# The charge-sharing limit set by the floating diffusion

**Student:** A pinned photodiode can be depleted of every mobile electron. If I open the transfer gate onto a floating diffusion at a higher potential, why should any electron stay behind?

**Lecturer:** Because the floating diffusion is a capacitor, and each electron that arrives lowers its potential. A large enough packet removes the potential difference that drives the transfer. Let $N$ be the number of electrons in the diode before the gate opens, $C_p$ and $C_f$ the capacitances of diode and floating diffusion, $V_p$ the potential of the empty diode, and $V_r$ the reset level of the floating diffusion. I claim that transfer can be complete only up to

$$N_{\max}=\frac{C_f\,(V_r-V_p)}{q},$$

and that for $N>N_{\max}$ the diode retains

$$N_{\text{ret}}=\frac{C_p}{C_p+C_f}\,(N-N_{\max}).$$

**Student:** Then I want the premises first.

## Premises

**Lecturer:** Potentials are electrostatic and measured from the grounded substrate. The elementary charge $q$ is positive, so an electron carries $-q$ and lowers its energy by moving to a higher potential. Electron numbers are treated as continuous. The premises are these.

1. **Diode.** With $n\ge 0$ mobile electrons its potential is $V_d(n)=V_p-qn/C_p$, with constant $C_p$.
2. **Floating diffusion.** It is reset to $V_r>V_p$ and then disconnected from the reset supply. After receiving $m$ electrons its potential is $V_f(m)=V_r-qm/C_f$, with constant $C_f$.
3. **Transfer gate.** When on, it connects the two nodes without a barrier, and its channel stores no charge. When off, nothing crosses. Its capacitive coupling to both nodes is set to zero.
4. **Conservation.** No electron is generated, lost or drained elsewhere during the transfer, so $m=N-n$.
5. **Motion.** Electrons flow from the lower potential to the higher one, and the flow vanishes when the potentials are equal. Thermal spread and inertia are left out.

**Student:** Premise 1 treats the diode as a capacitor. Two connected capacitors share charge in proportion to their capacitances. Why isn't the remainder simply $C_pN/(C_p+C_f)$, for every packet, large or small?

**Lecturer:** That proportion needs two capacitors whose potentials coincide when neither holds any of the shared charge. Here they differ by $V_r-V_p$ in that state. There is a second difference: $n$ cannot be negative. Once the mobile electrons are gone, the diode has none left to give, and its potential stays at $V_p$ however high the floating diffusion lies. We need both facts.

## The driving difference

**Lecturer:** Define the potential difference that pulls electrons out of the diode, at the moment when $n$ of them are still there:

$$D(n)=V_f(N-n)-V_d(n).$$

If $D>0$, electrons leave the diode. If $D<0$, they enter it. Insert premises 1, 2 and 4:

$$D(n)=V_r-\frac{q(N-n)}{C_f}-V_p+\frac{qn}{C_p}.$$

Now collect the terms that contain $n$:

$$D(n)=(V_r-V_p)-\frac{qN}{C_f}+qn\left(\frac1{C_p}+\frac1{C_f}\right).\tag{1}$$

**Student:** The last term has a plus sign. So the pull is strongest at the start and weakens as the diode empties?

**Lecturer:** Yes, and for two reasons that add. Removing an electron raises the diode by $q/C_p$, and delivering it lowers the floating diffusion by $q/C_f$. At the start $n=N$, and (1) gives

$$D(N)=V_r-V_p+\frac{qN}{C_p}>0,$$

so transfer begins in the desired direction for every $N>0$. The question is whether $D$ remains positive all the way down to $n=0$.

## The limit

**Lecturer:** Since $D$ increases with $n$, its smallest value on the interval from $0$ to $N$ is at $n=0$:

$$D(0)=V_r-V_p-\frac{qN}{C_f}=\frac{q}{C_f}\,(N_{\max}-N).\tag{2}$$

The second form uses the definition of $N_{\max}$. If $N<N_{\max}$, then $D(0)>0$, so $D(n)>0$ for every $n$ in the interval. Nothing stops the flow before the diode is empty. If $N>N_{\max}$, then $D(0)<0$, and the difference changes sign while electrons are still in the diode.

**Student:** I object to the missing $C_p$. A diode with a larger capacitance holds its packet at a higher potential, closer to that of the floating diffusion. Shouldn't that make it harder to empty?

**Lecturer:** It does weaken the initial pull, as the term $qN/C_p$ in $D(N)$ shows. But the limit is decided by the last electron, not the first. When the last electron leaves, the diode is at $V_p$ whatever its capacitance. At that moment the floating diffusion holds the whole packet and sits at $V_r-qN/C_f$. Completeness compares these two potentials, and $C_p$ is in neither.

**Student:** Suppose I somehow push every electron across although $N>N_{\max}$. Would they stay there?

**Lecturer:** Not while the gate is on. You would have prepared the state $n=0$ with $D(0)<0$, and by premise 5 electrons would flow back into the diode. An empty diode is then no resting state of the connected pair.

## The retained charge

**Student:** Then where does the pair come to rest?

**Lecturer:** For $N>N_{\max}$ we have $D(0)<0$ and $D(N)>0$, and $D$ is a rising straight line. It therefore has one zero $n^*$ between $0$ and $N$. Use (2) for the constant part of (1) and set the sum to zero:

$$\frac{q}{C_f}(N_{\max}-N)+qn^*\,\frac{C_p+C_f}{C_pC_f}=0.$$

Multiply by $C_f/q$:

$$n^*\,\frac{C_p+C_f}{C_p}=N-N_{\max}.$$

Hence

$$n^*=\frac{C_p}{C_p+C_f}\,(N-N_{\max}).\tag{3}$$

This is the claimed $N_{\text{ret}}$. Your proportional sharing has survived, but it applies to the excess $N-N_{\max}$, not to the packet $N$.

**Student:** Can I see that without the algebra?

**Lecturer:** Divide the transfer into two imagined stages. First send $N_{\max}$ electrons to the floating diffusion, which brings it down to $V_p$. An empty diode is also at $V_p$. From this common level the remaining $N-N_{\max}$ electrons are shared by two capacitors that start equal. They lower both nodes by the same amount, so they divide in the ratio $C_p:C_f$. The diode's share is (3). The order of the stages does not matter, because the potentials in premises 1 and 2 depend on the electron numbers alone.

**Student:** And if $V_r=V_p$?

**Lecturer:** In that limit $N_{\max}$ goes to zero, and (3) becomes $C_pN/(C_p+C_f)$, the formula you proposed at the start.

## An energy check

**Student:** You found a point where the flow vanishes. I'd like to know that it is a stable resting point, not a balance that the smallest disturbance destroys.

**Lecturer:** Calculate the energy. Adding $dn$ electrons to a node at potential $V$ changes the energy by $-qV\,dn$. Build up both populations from zero:

$$U(n)=-q\int_0^nV_d(y)\,dy-q\int_0^{N-n}V_f(y)\,dy.$$

With the linear potentials this is

$$U(n)=-qV_pn+\frac{q^2n^2}{2C_p}-qV_r(N-n)+\frac{q^2(N-n)^2}{2C_f}.$$

Differentiate. The upper limit $N-n$ of the second integral contributes a factor $-1$, so

$$\frac{dU}{dn}=-qV_d(n)+qV_f(N-n)=q\,D(n),$$

and, from (1),

$$\frac{d^2U}{dn^2}=q^2\left(\frac1{C_p}+\frac1{C_f}\right)>0.$$

The energy is a parabola that opens upward. For $N>N_{\max}$ its minimum lies at $n^*>0$, which is therefore stable: a displacement to either side raises the energy, and the resulting $D$ drives the electrons back. For $N<N_{\max}$ the slope is positive at every $n\ge0$, so the lowest allowed energy is at the boundary $n=0$.

**Student:** In that second case formula (3) gives a negative number. Is it meaningless?

**Lecturer:** As a number of retained electrons, yes. It still marks the position of the parabola's minimum, which is then outside the allowed range. Both cases fit into one line:

$$N_{\text{ret}}=\max\left[0,\ \frac{C_p}{C_p+C_f}(N-N_{\max})\right].\tag{4}$$

## Does waiting help?

**Student:** You say transfer *can* be complete below the limit. Why not *is* complete? And above the limit, could I leave the gate on for longer?

**Lecturer:** Both questions concern time, so we need a rate. Add one premise for this section: the open gate has a constant conductance $G>0$. The electron current out of the diode is then $GD/q$ electrons per unit time:

$$\frac{dn}{dt}=-\frac{G}{q}\,D(n).$$

Because $D$ is linear with zero $n^*$ and slope $q(C_p+C_f)/(C_pC_f)$, this becomes

$$\frac{dn}{dt}=-\frac{n-n^*}{\tau},\qquad \tau=\frac{C_pC_f}{G\,(C_p+C_f)}.$$

Here $n^*$ is given by (3) with either sign. The solution that starts at $n(0)=N$ is

$$n(t)=n^*+(N-n^*)\,e^{-t/\tau},\tag{5}$$

valid as long as $n(t)\ge0$.

Take $N>N_{\max}$ first. Then $n^*>0$, and (5) stays above $n^*$ at every finite time. A longer pulse brings the remainder closer to $n^*$ but never below it.

Now take $N<N_{\max}$. Then $n^*<0$, and (5) aims at a negative target. It reaches zero on the way, at a finite time $t_e$. Setting $n(t_e)=0$ gives $e^{t_e/\tau}=(N-n^*)/(-n^*)$, so

$$t_e=\tau\ln\left[1+\frac{(C_p+C_f)\,N}{C_p\,(N_{\max}-N)}\right].\tag{6}$$

From $t_e$ on, the diode is empty and the flow ends, although $D$ is still positive.

**Student:** So a pulse shorter than $t_e$ leaves electrons behind even below the limit.

**Lecturer:** Yes. That is why the claim says *can*. The condition $N\le N_{\max}$ is necessary for complete transfer, and the pulse must also be long enough. As $N$ approaches $N_{\max}$ from below, the denominator in (6) goes to zero and $t_e$ grows without bound. At $N=N_{\max}$ we have $n^*=0$, and the diode empties as a limit for $t\to\infty$.

## What the output shows

**Student:** If I see just the floating diffusion's potential, can I tell that the limit has been passed?

**Lecturer:** Look at the drop $S=V_r-V_f=q(N-N_{\text{ret}})/C_f$ after the transfer has settled. For $N\le N_{\max}$ nothing is retained, and

$$S=\frac{qN}{C_f}.$$

For $N>N_{\max}$ subtract (3) from $N$. The number transferred is

$$N-N_{\text{ret}}=N_{\max}+\frac{C_f}{C_p+C_f}(N-N_{\max}),$$

and therefore

$$S=(V_r-V_p)+\frac{q}{C_p+C_f}(N-N_{\max}).\tag{7}$$

The output remains continuous, but its slope falls from $q/C_f$ to $q/(C_p+C_f)$. Above the limit, an additional electron sees both capacitances in parallel. A measured curve of $S$ against $N$ that obeys the premises thus has a kink at $S=V_r-V_p$.

**Student:** Then I make $C_f$ larger and move the kink out of the way.

**Lecturer:** You move it to a larger $N$, and you pay in signal per electron. Multiply the limit by the slope below it:

$$N_{\max}\,\frac{q}{C_f}=V_r-V_p.$$

The product does not contain $C_f$. At fixed potentials, doubling $C_f$ doubles the limit and halves the signal per electron. To transfer a prescribed packet $N$ completely, solve $N\le N_{\max}$ for the capacitance:

$$C_f\ge\frac{qN}{V_r-V_p}.\tag{8}$$

## Can a second transfer recover the rest?

**Student:** Suppose electrons are left in the diode. I close the gate and open it again. Do they come out?

**Lecturer:** Not if the floating diffusion has been left alone and the first transfer had settled. Both nodes were at the same potential when the gate closed, and by premise 3 closing it changes neither. On reopening, $D=0$ and nothing moves.

If you reset the floating diffusion to $V_r$ while the gate is off, you start a new transfer with $N_{\text{ret}}$ as its packet. The same limit applies to it, so it can be complete when $N_{\text{ret}}\le N_{\max}$. Insert (3) and solve for the original packet:

$$N\le N_{\max}\left(1+\frac{C_p+C_f}{C_p}\right)=N_{\max}\left(2+\frac{C_f}{C_p}\right).\tag{9}$$

Within this range a second transfer after a reset can remove the remainder. If that second transfer belongs to the next frame, and this frame is dark, its output shows $N_{\text{ret}}$ electrons that were generated in the previous one. The charge-sharing remainder then appears as image lag.

## A low-voltage pixel

**Student:** Put numbers in. Use a reset level of 1.8 V and an empty-diode potential of 1.0 V.

**Lecturer:** Two capacitances are missing, so we treat a model pixel with an assumed $C_f=$ 1.0 fF and an assumed $C_p=$ 2.0 fF. The available difference is $V_r-V_p=$ 0.8 V, and the limit is

$$N_{\max}=\frac{C_f(V_r-V_p)}{q}=4993.$$

Choose a packet of 8000 electrons. Before transfer the diode is at $V_p-qN/C_p=$ 0.359 V, still above the substrate potential. The packet exceeds the limit by 3007 electrons, and the diode keeps the fraction $C_p/(C_p+C_f)=$ 0.667 of this excess:

$$N_{\text{ret}}=2005.$$

**Student:** I'd like to check that without using the formula for the remainder again.

**Lecturer:** Compare the two potentials. The diode with its retained electrons is at $V_p-qN_{\text{ret}}/C_p=$ 0.839 V. The floating diffusion has received 5995 electrons and is at $V_r-q(N-N_{\text{ret}})/C_f=$ 0.839 V. The two agree, so the flow has stopped, and the common level lies below $V_p$, as it must with electrons left in the diode.

Both curves of the retained number leave zero at the same packet, $N_{\max}$, although their diode capacitances differ by a factor of four. They show (4) against $N$ for $C_p=$ 2.0 fF and 8.0 fF, with $C_f=$ 1.0 fF, $V_r=$ 1.8 V and $V_p=$ 1.0 V held fixed. Above the limit both rise in straight lines, and the diode with the larger capacitance keeps more of the excess.

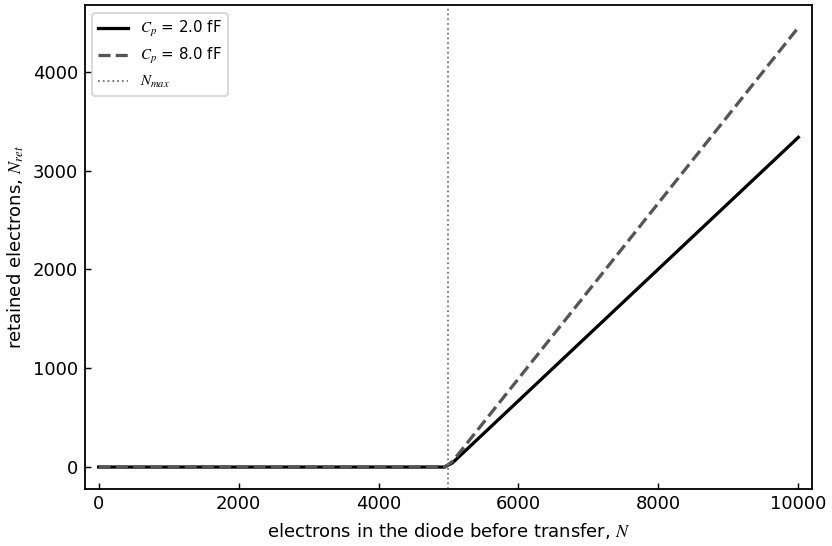

**Student:** What would it take to get the whole packet out in one transfer?

**Lecturer:** At the same two potentials, (8) requires $C_f\ge$ 1.60 fF. The signal per electron below the limit would then fall from 160 µV to at most 100 µV. If you keep the original $C_f$ instead, the remainder is smaller than $N_{\max}$, so a second transfer after a fresh reset can empty this model diode.